# Saturation density of nuclei with parabolic denuded zones

## The model and the claim

At a constant 700 °C, I consider Si nuclei on SiO₂. The surface is bare at $t=0$. From then on nuclei form at a constant rate $J$ per unit of free area. A nucleus of age $a$ suppresses all nucleation within the radius

$$r(a)=\sqrt{K a},$$

so its denuded zone has the area $\pi K a$. Free area is area outside the zones. Nuclei neither move, merge nor vanish.

For the bookkeeping I let *attempts* fall at the rate $J$ per area on the whole surface, covered or not. In the Avrami approximation every attempt is given a zone $\pi K a$, including an attempt that falls on covered ground (a phantom). An attempt counts as a nucleus if it lies outside the zones of all earlier attempts. The claim for the final density of nuclei is

$$\boxed{N_s=\frac{1}{\sqrt2}\sqrt{\frac{J}{K}}}$$

I derive it twice: first by integrating the free fraction over time, then by counting numbered attempts on a finite closed surface.

## Route 1: free fraction in time

Here the attempts are a Poisson process, uniform in area and time, with density $J$.

**Step 1: mean number of covering zones.** I fix a point of the surface and a time $t$. An attempt made at $t'<t$ covers the point if it fell within $\sqrt{K(t-t')}$ of it. The mean number of such attempts is

$$\mu(t)=\int_0^t J\,\pi K\,(t-t')\,dt'=\frac{\pi JK t^2}{2}.$$

This is also the extended coverage, the summed area of all zones per unit area with overlaps counted repeatedly.

**Step 2: free fraction.** The number of covering attempts is Poisson distributed with mean $\mu$. The point is free if that number is zero, hence

$$\varphi(t)=e^{-\mu(t)}=\exp\!\left(-\frac{\pi JK t^2}{2}\right).$$

**Step 3: density of nuclei.** Attempts in disjoint time intervals are independent, so an attempt at time $t$ finds free ground with probability $\varphi(t)$. Therefore $dN/dt=J\varphi(t)$, and with $N(0)=0$

$$N(t)=J\int_0^t e^{-\pi JK t'^2/2}\,dt'=\frac{1}{\sqrt2}\sqrt{\frac{J}{K}}\;\operatorname{erf}\!\left(t\sqrt{\frac{\pi JK}{2}}\right).$$

The error function tends to 1 as $t\to\infty$, which leaves $N_s=\sqrt{J/K}/\sqrt2$.

The same integral gives the mean time for which a point stays free:

$$\int_0^\infty\varphi\,dt=\frac{N_s}{J}=\frac{1}{\sqrt2\,\sqrt{JK}}.$$

## Route 2: counting numbered attempts

Now I use neither a Poisson process for the attempts nor an integral over time. I take a finite surface, number the attempts, and let the surface grow at the end.

**Step 1: a surface without edges.** I choose a sphere of radius $\rho$ and area $A=4\pi\rho^2$, and measure the zone radius along the chord. A cap of opening angle $\theta$ (from its axis) has the chord radius $c=2\rho\sin(\theta/2)$ and the area

$$2\pi\rho^2(1-\cos\theta)=\pi c^2 .$$

A zone of age $a$ thus has the area $\pi K a$ on the sphere too, until it covers the whole sphere.

**Step 2: the clock.** Attempts come at equal intervals $\tau=1/(JA)$, each at an independent, uniformly random position. A zone of age $i\tau$ covers the fraction

$$\frac{\pi K i\tau}{A}=\frac{i}{M},\qquad M=\frac{JA^2}{\pi K}.$$

I choose $A$ so that $M$ is an integer.

**Step 3: chance of success.** An attempt with $k$ predecessors meets zones of ages $\tau,2\tau,\dots,k\tau$. Their centres are independent, so it misses all of them with probability

$$P_k=\prod_{i=1}^{k}\left(1-\frac{i}{M}\right)=\frac{(M-1)!}{(M-1-k)!\,M^k},\qquad 0\le k\le M-1 .$$

For $k\ge M$ the oldest zone covers the sphere and the chance is zero.

**Step 4: expected number of nuclei.** I sum over all attempts and substitute $j=M-1-k$:

$$Q(M)=\sum_{k=0}^{M-1}P_k=\frac{M!}{M^M}\sum_{j=0}^{M-1}\frac{M^j}{j!}.$$

**Step 5: large surface.** The remaining sum is $e^M$ times the probability that a Poisson variable $X$ of mean $M$ is smaller than $M$. This $X$ has the distribution of a sum of $M$ independent Poisson variables of mean 1 and variance 1. By the central limit theorem the probability tends to $1/2$. Stirling's formula gives $M!\sim\sqrt{2\pi M}\,M^M e^{-M}$. Together,

$$Q(M)\sim\sqrt{2\pi M}\cdot\frac12=\sqrt{\frac{\pi M}{2}} .$$

**Step 6: density.** The definition of $M$ gives $A=\sqrt{\pi KM/J}$, so

$$N_s=\lim_{M\to\infty}\frac{Q(M)}{A}=\sqrt{\frac{\pi}{2}}\,\sqrt{\frac{J}{\pi K}}=\frac{1}{\sqrt2}\sqrt{\frac{J}{K}} .$$

**Step 7: the sphere becomes flat where it matters.** Since $1-x\le e^{-x}$, $P_k\le e^{-x^2/2}$ with $x=k/\sqrt M$. For a fixed number $b$, attempts with $k>b\sqrt M$ add at most $1+\sqrt M\int_b^\infty e^{-x^2/2}dx$ to $Q$. Relative to $\sqrt M$, this can be made as small as desired by choosing $b$ large and then letting $M$ grow. For the other attempts, every zone obeys

$$\frac{r^2}{\rho^2}=\frac{4i}{M}\le\frac{4b}{\sqrt M}\to0 .$$

The zones that decide the count therefore lie on ground that becomes plane in the limit.

I evaluated the finite sum for three sphere sizes:

| $M$ | $Q(M)$ | $Q(M)/\sqrt{\pi M/2}$ |
|---|---|---|
| 25 | 5.953 | 0.9500 |
| 100 | 12.21 | 0.9742 |
| 400 | 24.74 | 0.9869 |

The last column is the density on the sphere divided by $\sqrt{J/K}/\sqrt2$. It rises towards 1 through the three rows.

## Numbers for the model surface

I assume $K=$ 10⁻¹² cm²/s and $J=$ 10⁸ s⁻¹ cm⁻². The results below belong to this model.

- The saturation density is $N_s=$ 7.07 × 10⁹ cm⁻².
- The area per nucleus, $1/N_s$, is that of a square of side 119 nm.
- A point of the surface stays free for 70.7 s on average.
- The density reaches the fraction 0.99 of $N_s$ after 145 s, from the error function of Route 1.

At fixed $K$, a fourfold $J$ doubles $N_s$. At fixed $J$, a fourfold $K$ halves it.

The plot below shows $N(t)$ from Route 1 for the assumed $J=$ 10⁸ s⁻¹ cm⁻² and $K=$ 10⁻¹² cm²/s, and with either of them raised fourfold while the other is held fixed. A larger $J$ makes the density rise more steeply from the start, whereas a larger $K$ leaves the initial slope unchanged and bends the curve over earlier. Both changes halve the time needed to reach a given fraction of the respective plateau, since that time depends only on the product $JK$.

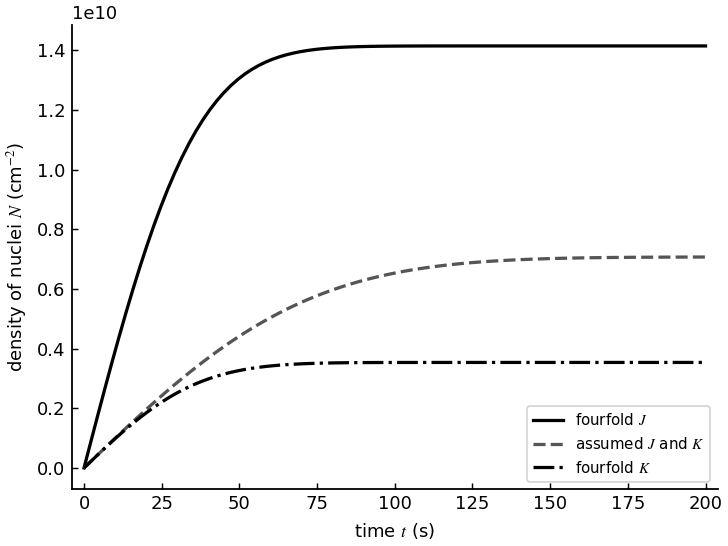

## What each route assumes

**Both routes** assume constant $J$ and $K$, a bare surface at the start, sharp zone edges, and an unchanged rate $J$ right up to those edges. Both also give phantoms a zone.

That last premise matters for parabolic zones. Let a nucleus form at time 0 and a phantom at time $s$, just inside the edge of its zone, at the distance $\sqrt{Ks}$ in the limit. At a later time $t$ the far edge of the phantom's zone lies at $\sqrt{Ks}+\sqrt{K(t-s)}$ from the nucleus, and

$$\left(\sqrt{s}+\sqrt{t-s}\right)^2=t+2\sqrt{s(t-s)}>t .$$

The phantom's zone sticks out of the zone that hides its centre, and so removes ground that the nucleus itself leaves free.

The direction of the error follows from one sequence of attempts judged by both rules. An attempt outside the zones of all earlier attempts is also outside the zones of the real nuclei among them. Every nucleus counted above is thus a nucleus when phantoms have no zones, and possibly others join. For the model without phantom zones,

$$N_{\text{real}}\ge\frac{1}{\sqrt2}\sqrt{\frac{J}{K}} .$$

**Route 1** assumes in addition that attempts are a Poisson process on an unbounded plane. This supplies the exponential free fraction and the independence of a new attempt from the earlier ones. In return it gives the whole course $N(t)$.

**Route 2** assumes evenly spaced attempts with independent, uniform positions on a closed sphere, and takes the limit of infinite area. The random timing of a Poisson process is not needed. It gives the final count for each finite $M$, and the plane's density as the limit.